# The dipole moment of HD and its R(0) line: a false derivation and its repair

## Premises and conventions

The HD molecule is treated as four point charges with Coulomb interactions and nonrelativistic kinetic energies: a proton of mass $M_p$ at $\mathbf X_p$, a deuteron of mass $M_d$ at $\mathbf X_d$, and two electrons of mass $m$ at $\mathbf x_1$ and $\mathbf x_2$. The elementary charge is $e>0$, spin-dependent interactions are left out, and the total momentum is zero. The electrons are measured from the geometric midpoint of the nuclei:

$$\mathbf R=\mathbf X_p-\mathbf X_d,\qquad \mathbf r_j=\mathbf x_j-\tfrac12(\mathbf X_p+\mathbf X_d),\qquad \mathbf r=\mathbf r_1+\mathbf r_2 .\tag{1}$$

The molecular $z$ axis points along $\mathbf R$, from the deuteron to the proton, so a positive dipole means the polarity H⁺D⁻. Let $\mathbf P=-i\hbar\nabla_R$, $\mathbf p_j=-i\hbar\nabla_j$ and $\mathbf p=\mathbf p_1+\mathbf p_2$. By the chain rule, the laboratory momentum of electron $j$ is $\mathbf p_j$, and those of the nuclei are

$$\mathbf P_p=\mathbf P-\tfrac12\mathbf p,\qquad \mathbf P_d=-\mathbf P-\tfrac12\mathbf p .\tag{2}$$

Four combinations of the masses are needed:

$$\frac1\mu=\frac1{M_p}+\frac1{M_d},\qquad \kappa=\frac1{M_p}-\frac1{M_d},\qquad \eta=\kappa\mu=\frac{M_d-M_p}{M_d+M_p},\qquad \frac1{m_*}=\frac1m+\frac1{2\mu}.\tag{3}$$

The masses $M_p=$ 1.007276 amu and $M_d=$ 2.013553 amu give $\mu=$ 0.6714 amu and $\eta=$ 0.3331. With $k=e^2/4\pi\varepsilon_0$, the potential energy and the dipole operator are

$$V=\frac kR+\frac k{|\mathbf r_1-\mathbf r_2|}-\sum_{j=1}^2\left(\frac k{|\mathbf r_j-\mathbf R/2|}+\frac k{|\mathbf r_j+\mathbf R/2|}\right),$$

$$\mathbf d=e(\mathbf X_p+\mathbf X_d-\mathbf x_1-\mathbf x_2)=-e\,\mathbf r .\tag{4}$$

The electronic inversion $\Pi$ sends $\mathbf r_j\to-\mathbf r_j$ at fixed $\mathbf R$. It leaves $V$ unchanged and reverses $\mathbf d$. The clamped-nucleus Hamiltonian $H_{\rm el}=\sum_j\mathbf p_j^2/2m+V$ therefore has eigenfunctions $\phi_n$, with energies $E_n(R)$, that can be chosen real and either even (g) or odd (u) under $\Pi$. The ground state $\phi_g$ is taken to be an isolated $^1\Sigma_g^+$ state: over the range of $R$ that the nuclei sample, its distance from the other singlet states is large compared with the vibrational and rotational spacings.

The R(0) line is the transition $J=0\to1$ within the lowest vibrational level. For its frequency and strength the molecule is taken as a rigid rotor of length $R_0$, so that

$$\omega=\frac{\hbar}{\mu R_0^2}.\tag{5}$$

A dipole $D$ along the molecular axis has the component $D\cos\theta$ along a laboratory axis. Since $\langle Y_{10}|\cos\theta|Y_{00}\rangle=1/\sqrt3$, the transition moment is $D/\sqrt3$, and the Einstein coefficient for electric-dipole emission from $J=1$ is

$$A=\frac{\omega^3}{3\pi\varepsilon_0\hbar c^3}\,\frac{D^2}{3}.\tag{6}$$

## A wrong attempt: the dipole from the shifted centre of mass

**The argument of this section is wrong, and so is its result (W4).**

The operator $H_{\rm el}$ contains the nuclear charges but not the nuclear masses, so HD has the same $\phi_g$ as H₂. Its density is even under $\Pi$, and the electron cloud is centred on the midpoint of the bond:

$$\langle\phi_g|\mathbf r|\phi_g\rangle=0 .\tag{W1}$$

The unequal masses are now supposed to do no more than fix the reduced mass and move the point about which the molecule turns. The two states of the line are accordingly written as

$$\Psi_J=\phi_g(\mathbf r_1,\mathbf r_2;\mathbf R)\,\chi_J(\mathbf R),\qquad \left[\frac{\mathbf P^2}{2\mu}+E_g(R)\right]\chi_J=\epsilon_J\chi_J .\tag{W2}$$

The centre of mass of the nuclei lies at $-\eta\mathbf R/2$ from the midpoint, toward the deuteron. Seen from that point, the proton is at $z=(1+\eta)R/2$, the deuteron at $z=-(1-\eta)R/2$, and the centre of the cloud at $z=\eta R/2$. For a cloud of $N$ electrons, and hence a total charge $Q=(2-N)e$, the dipole about the centre of mass is

$$D=\underbrace{e\,\frac{1+\eta}{2}R-e\,\frac{1-\eta}{2}R}_{\text{nuclei: }e\eta R}\;-\;Ne\,\frac{\eta R}{2}=\frac{Q\,\eta R}{2}.\tag{W3}$$

For the ion HD⁺ this is $e\eta R/2$. For the neutral molecule the electronic term cancels the nuclear one, and the attempt concludes that the R(0) line has no electric-dipole strength:

$$D=0,\qquad A=0\qquad\text{(wrong)}.\tag{W4}$$

## The symptom

A first warning is that (W4) does not depend on the value of $\eta$. Moving the origin by a vector $\mathbf a$ changes the dipole of any charge distribution by $-Q\mathbf a$. For $Q=0$, line (W3) would give zero about any point whatever. It repeats the symmetry put into (W2) and does not test whether the masses deform the cloud.

The decisive symptom is that the same states give two different transition moments. The rate of change of the dipole, $\dot{\mathbf d}=(i/\hbar)[H,\mathbf d]$ with $H$ the full Hamiltonian, is the sum of charge times velocity over the four particles. By (2) and (3),

$$\dot{\mathbf d}=e\left(\frac{\mathbf P_p}{M_p}+\frac{\mathbf P_d}{M_d}-\frac{\mathbf p}{m}\right)=e\kappa\,\mathbf P-\frac{e}{m_*}\,\mathbf p .\tag{7}$$

Between eigenstates of $H$ whose energies differ by $\hbar\omega$, the definition of $\dot{\mathbf d}$ requires

$$\langle\Psi_1|\dot{\mathbf d}|\Psi_0\rangle=i\omega\,\langle\Psi_1|\mathbf d|\Psi_0\rangle .\tag{8}$$

The transition moment can thus be computed from $\mathbf d$ (the length form) or from $\dot{\mathbf d}/i\omega$ (the velocity form).

For the states (W2) the length form is zero by (W1). In the velocity form, $\langle\phi_g|\mathbf p|\phi_g\rangle=0$ because $\mathbf p$ is odd under $\Pi$, and $\langle\phi_g|\nabla_R\phi_g\rangle=0$ because $\phi_g$ is real and normalised. What remains is $\mathbf P$ acting on the nuclear function. The commutator of $\mathbf R$ with the nuclear Hamiltonian in (W2) gives $\langle\chi_1|\mathbf P|\chi_0\rangle=i\mu\omega\langle\chi_1|\mathbf R|\chi_0\rangle$, and so

$$\frac{\langle\Psi_1|\dot{\mathbf d}|\Psi_0\rangle}{i\omega}=e\eta\,\langle\chi_1|\mathbf R|\chi_0\rangle .\tag{9}$$

This is the transition moment of a molecule with the dipole $e\eta R$, the nuclear term of (W3) without its electronic partner. The cloud in (W2) is carried around the centre of mass together with the bond midpoint, yet its wave function carries no current.

By (5), $\mu\omega=\hbar/R_0^2$ is independent of the masses. The left side of (8) is therefore of first order in $\kappa$ for the states (W2), while the right side is zero. These states fail at first order in the mass asymmetry, and cannot be used to decide whether a dipole of that order exists.

## The faulty line

Line (W1) is a true statement about $\phi_g$, and (W3) follows from the charge distribution that was assumed. The fault is in (W2), where the mass asymmetry was reduced to a shift of the centre of mass. Inserting (2) in the kinetic energy gives

$$\frac{\mathbf P_p^2}{2M_p}+\frac{\mathbf P_d^2}{2M_d}=\frac{\mathbf P^2}{2\mu}+\frac{\mathbf p^2}{8\mu}-\frac\kappa2\,\mathbf P\cdot\mathbf p .$$

The full Hamiltonian is then $H=H_0+H_{gu}$, with

$$H_0=\frac{\mathbf P^2}{2\mu}+\frac{\mathbf p^2}{8\mu}+H_{\rm el},\qquad H_{gu}=-\frac\kappa2\,\mathbf P\cdot\mathbf p=\frac{\hbar^2\kappa}{2}\,\nabla_R\cdot(\nabla_1+\nabla_2).\tag{10}$$

The part $H_0$ commutes with $\Pi$, but $H_{gu}$ changes sign under it. For $M_p\ne M_d$ the labels g and u are thus not conserved, although the total angular momentum and the parity under inversion of all coordinates still are. An eigenstate that is g for $\kappa=0$ acquires a u part of first order in $\kappa$.

The expectation value of $H_{gu}$ in a g state vanishes, so this admixture changes the energy at second order. The dipole operator is odd and connects the g part with the u part, so its matrix elements change at first order. Line (W2) discards the part of the wave function from which the dipole comes. Measuring the electrons from the centre of mass does not restore it, because a relabelling of coordinates changes no matrix element between given states.

## The mended derivation

### Turning the coupling into a potential

The operator $H_{gu}$ differentiates $\chi_J$ as well as $\phi_g$, so it is not a perturbation of the electronic problem at fixed $\mathbf R$. It becomes one after the unitary transformation

$$S=\exp\left(\frac{i\lambda}{\hbar}\,\mathbf r\cdot\mathbf P\right),\tag{11}$$

which replaces $\mathbf R$ by $\mathbf R+\lambda\mathbf r$ in the argument of a wave function. The number $\lambda$ is still to be chosen. The generator commutes with $\mathbf r_j$ and $\mathbf P$. For the other two variables the commutator series ends after its first-order term:

$$S^\dagger\mathbf p_jS=\mathbf p_j+\lambda\mathbf P,\qquad S^\dagger\mathbf RS=\mathbf R-\lambda\mathbf r .\tag{12}$$

The transformed kinetic energy is

$$\frac{\mathbf P^2}{2\mu}+\sum_j\frac{(\mathbf p_j+\lambda\mathbf P)^2}{2m}+\frac{(\mathbf p+2\lambda\mathbf P)^2}{8\mu}-\frac\kappa2\,\mathbf P\cdot(\mathbf p+2\lambda\mathbf P).$$

The coefficient of $\mathbf P\cdot\mathbf p$ in it is $\lambda/m_*-\kappa/2$, which vanishes for

$$\lambda=\frac{\kappa m_*}{2}=\frac{\eta\,m_*}{2\mu}.\tag{13}$$

For HD, $\lambda=$ 1.360 × 10⁻⁴. With this choice the kinetic energy is that of $H_0$ plus the term $-\lambda^2\mathbf P^2/m_*$, and the potential is $V(\mathbf r_1,\mathbf r_2;\mathbf R-\lambda\mathbf r)$. To first order in $\lambda$,

$$S^\dagger HS=H_0+W,\qquad W=-\lambda\,\mathbf r\cdot\nabla_RV ,\tag{14}$$

where the gradient is taken at fixed $\mathbf r_j$. Since $V$ is even under $\Pi$ for every $\mathbf R$, its gradient is even too, and $W$ is odd. The mixing of g and u is now carried by a multiplicative operator. The dipole operator is unchanged, $S^\dagger\mathbf dS=\mathbf d$, because it contains $\mathbf r$ alone.

### Removal of the symptom

Applying (12) to (7) gives

$$S^\dagger\dot{\mathbf d}\,S=e\kappa\,\mathbf P-\frac e{m_*}(\mathbf p+2\lambda\mathbf P)=-\frac e{m_*}\,\mathbf p .\tag{15}$$

The terms acting on the nuclear function cancel. The factor 2 that makes them cancel counts the electrons: it comes from $[r_\alpha,p_\beta]=2i\hbar\,\delta_{\alpha\beta}$, the commutator that gives the Thomas–Reiche–Kuhn sum rule for two electrons. The factor $S$ in the wave function thus supplies the electronic current that (W2) lacked, and the term (9) disappears.

For a dipole of order $\lambda$, the right side of (8) is proportional to $\omega\lambda$, which is of second order in the inverse nuclear masses. The two sides of (8) now agree at first order, where both vanish. The dipole is computed below from the length form, in which it appears at first order in $\lambda$.

### The dipole function

The Born–Oppenheimer separation is now applied to $H_0+W$, to lowest order in $m/\mu$. It leaves out $\mathbf p^2/8\mu$ and the action of $\mathbf P^2/2\mu$ on the electronic function. Both operators are even under $\Pi$ and produce no dipole by themselves. The electronic Hamiltonian is $H_{\rm el}+W$, and first-order perturbation theory for the isolated ground state gives

$$\tilde\phi=\phi_g+\sum_{n\ne g}\phi_n\,\frac{\langle\phi_n|W|\phi_g\rangle}{E_g-E_n},\tag{16}$$

where the sum includes the continuum. The operator $W$ is spin-free, odd under $\Pi$, and invariant under rotations about the bond and reflections in planes that contain it. The admixed states are therefore $^1\Sigma_u^+$ states, and the dipole lies along the bond.

The states that replace (W2) are $\Psi_J=S\,\tilde\phi\,\chi_J$. Their transition moment is

$$\langle\Psi_1|\mathbf d|\Psi_0\rangle=\langle\chi_1|\,D(R)\,\mathbf R/R\,|\chi_0\rangle ,$$

with $D(R)=\langle\tilde\phi|d_z|\tilde\phi\rangle$. To first order in $\lambda$,

$$\boxed{D(R)=2\sum_{n\ne g}\frac{\langle\phi_g|d_z|\phi_n\rangle\langle\phi_n|W|\phi_g\rangle}{E_g-E_n}=-2e\lambda\sum_{n\ne g}\frac{\langle\phi_g|r_z|\phi_n\rangle\langle\phi_n|\mathbf r\cdot\nabla_RV|\phi_g\rangle}{E_n-E_g}}\tag{17}$$

The last sum contains no nuclear mass. The dipole is proportional to $1/M_p-1/M_d$ at this order, vanishes for equal masses, and reverses when the masses are exchanged. If both nuclei are made heavier at a fixed mass ratio, $D$ tends to zero while the centre-of-mass shift $\eta R/2$ stays the same.

### A check on the sign and size of the perturbation

At large $R$, let electron 1 be bound to the proton, at $\mathbf s=\mathbf r_1-\mathbf R/2$, and electron 2 to the deuteron, at $\mathbf s'=\mathbf r_2+\mathbf R/2$. Then $\mathbf r=\mathbf s+\mathbf s'$, and $V$ reduces to $v(s)+v(s')$ with $v(s)=-k/s$. Equation (14) becomes

$$W=\frac\lambda2\,(\mathbf s+\mathbf s')\cdot\left[\nabla v(s)-\nabla v(s')\right].\tag{18}$$

The products that mix $\mathbf s$ and $\mathbf s'$ average to zero in spherical atoms. In the others, $\mathbf s\cdot\nabla v=k/s$, whose mean value in the 1s state is the Hartree energy $E_h$. Thus $W$ raises the level of the H atom by $\lambda E_h/2$ and lowers that of the D atom by the same amount. The two levels differ by

$$\Delta=\lambda E_h ,\tag{19}$$

which is 3.702 meV. The hydrogenic formula with the reduced mass of each atom gives the same difference independently:

$$E_{\rm H}-E_{\rm D}=\frac{E_h}{2}\left(\frac1{1+m/M_d}-\frac1{1+m/M_p}\right).\tag{20}$$

Its value is 3.700 meV, and its first-order term, $\kappa mE_h/2$, agrees with (19). The perturbation $W$ therefore contains the fact that an electron is bound more strongly to a deuteron than to a proton.

## The size of the error for the R(0) line

### A two-site model

To evaluate (17), take a model with one orbital on each nucleus. The two orbitals are orthonormal, and an electron in either has the position of that nucleus. The hopping matrix element is $-t$, and two electrons on the same site repel with the energy $U>0$. The perturbation $W$ is represented by the site energies just found, $+\Delta/2$ per electron on the proton and $-\Delta/2$ per electron on the deuteron. Its other matrix elements are set to zero.

There are three singlet states: the covalent state with one electron on each site, the ionic state H⁻D⁺, and the ionic state H⁺D⁻. In this order,

$$H_{\rm el}+W=\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&U+\Delta&0\\-\sqrt2\,t&0&U-\Delta\end{pmatrix},\qquad d_z=eR_0\begin{pmatrix}0&0&0\\0&-1&0\\0&0&1\end{pmatrix}.\tag{21}$$

For $\Delta=0$ the normalised difference of the two ionic states is the single u state, with energy $U$. Their normalised sum couples to the covalent state with the matrix element $-2t$. Diagonalising this $2\times2$ block gives the ground-state energy and the ionic weight $w$ of the ground state:

$$E_g=\frac{U-\Omega}{2},\qquad w=\frac{\Omega-U}{2\Omega},\qquad \Omega=\sqrt{U^2+16t^2}.$$

The matrix elements in (17) are $\langle\phi_g|d_z|\phi_u\rangle=-eR_0\sqrt w$ and $\langle\phi_u|W|\phi_g\rangle=\Delta\sqrt w$, and the denominator is $E_g-U=-(\Omega+U)/2$. Hence

$$D=2eR_0\,\Delta\,\frac{\Omega-U}{\Omega\,(\Omega+U)}.\tag{22}$$

For any nonzero $t$, $\Omega>U$ and $D$ is positive. Electronic charge moves toward the deuteron, and the polarity of the model is H⁺D⁻.

### Numbers

Take the assumed model parameters $R_0=$ 0.75 Å, $t=$ 4 eV and $U=$ 5 eV. The values that follow belong to this model. The u state lies 10.9 eV above the ground state, more than a thousand times $\Delta$, and the ionic weight is $w=$ 0.351. The charge transferred to the deuteron is 2.39 × 10⁻⁴ of an electron. By (5), the R(0) line lies at 89.3 cm⁻¹, and (6) gives its Einstein coefficient for each value of the dipole.

| Treatment | Dipole | Value (debye) | $A$ (s⁻¹) |
|---|---|---|---|
| Centre-of-mass shift, length form (wrong) | (W4) | 0 | 0 |
| Same states, velocity form (wrong) | $e\eta R_0$, from (9) | 1.20 | 0.107 |
| With g–u mixing, two-site model | (22) | 8.6 × 10⁻⁴ | 5.5 × 10⁻⁸ |

Doubling $t$ at fixed $U$ changes the last dipole to 6.0 × 10⁻⁴ debye, and doubling $U$ at fixed $t$ changes it to 4.3 × 10⁻⁴ debye.

The dipole rises from zero as the hopping mixes in the ionic states, passes through a maximum, and falls again as the gap to the u state widens. The curves show (22) against $t$ for $U=$ 5 eV and for half and twice that value, with $R_0=$ 0.75 Å and $\Delta=$ 3.702 meV held fixed. All three keep the polarity H⁺D⁻ and stay far below the 1.20 debye that the faulty states give in the velocity form.

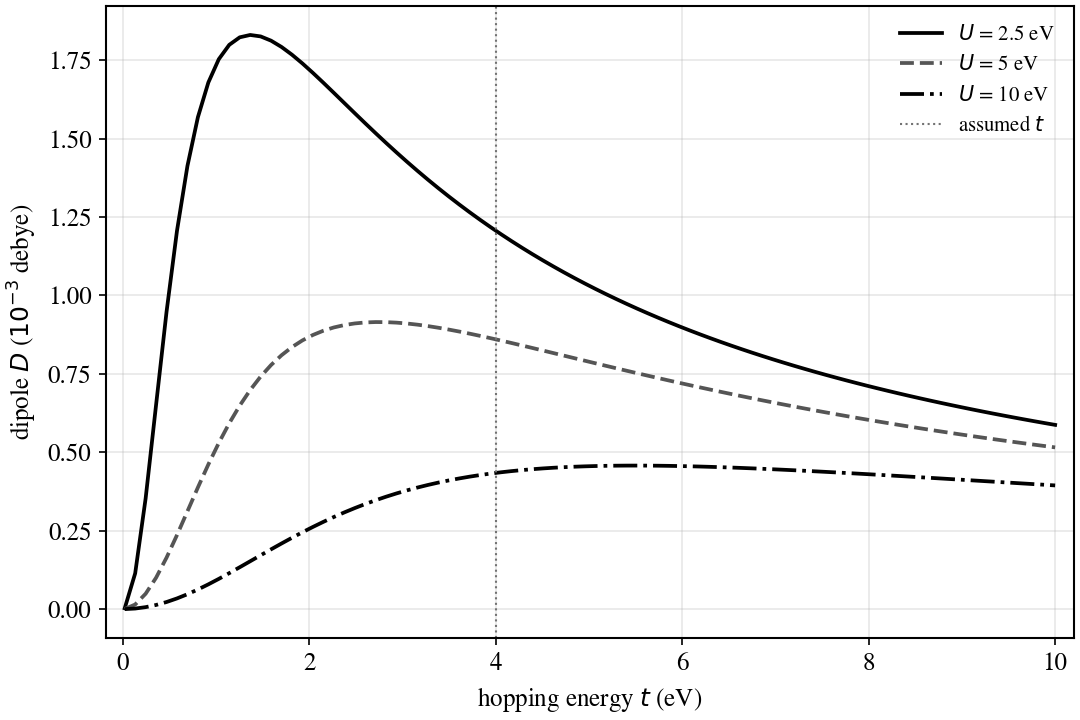

The velocity form of the faulty states is too large. By (13), (19) and (22), the ratio of the mended dipole to it is

$$\frac{D}{e\eta R_0}=\frac{m_*}{\mu}\,\frac{E_h\,(\Omega-U)}{\Omega\,(\Omega+U)},\tag{23}$$

the electron-to-nucleus mass ratio multiplied by a ratio of electronic energies. In the model, (9) overstates the transition moment by a factor of 1400 and the emission rate by a factor of 1.9 × 10⁶.

The result (W4) misses the whole strength of the line. Where it predicts zero, the model has a permanent dipole of 8.6 × 10⁻⁴ debye with the polarity H⁺D⁻, an R(0) transition moment of 5.0 × 10⁻⁴ debye, and an emission rate of 5.5 × 10⁻⁸ s⁻¹.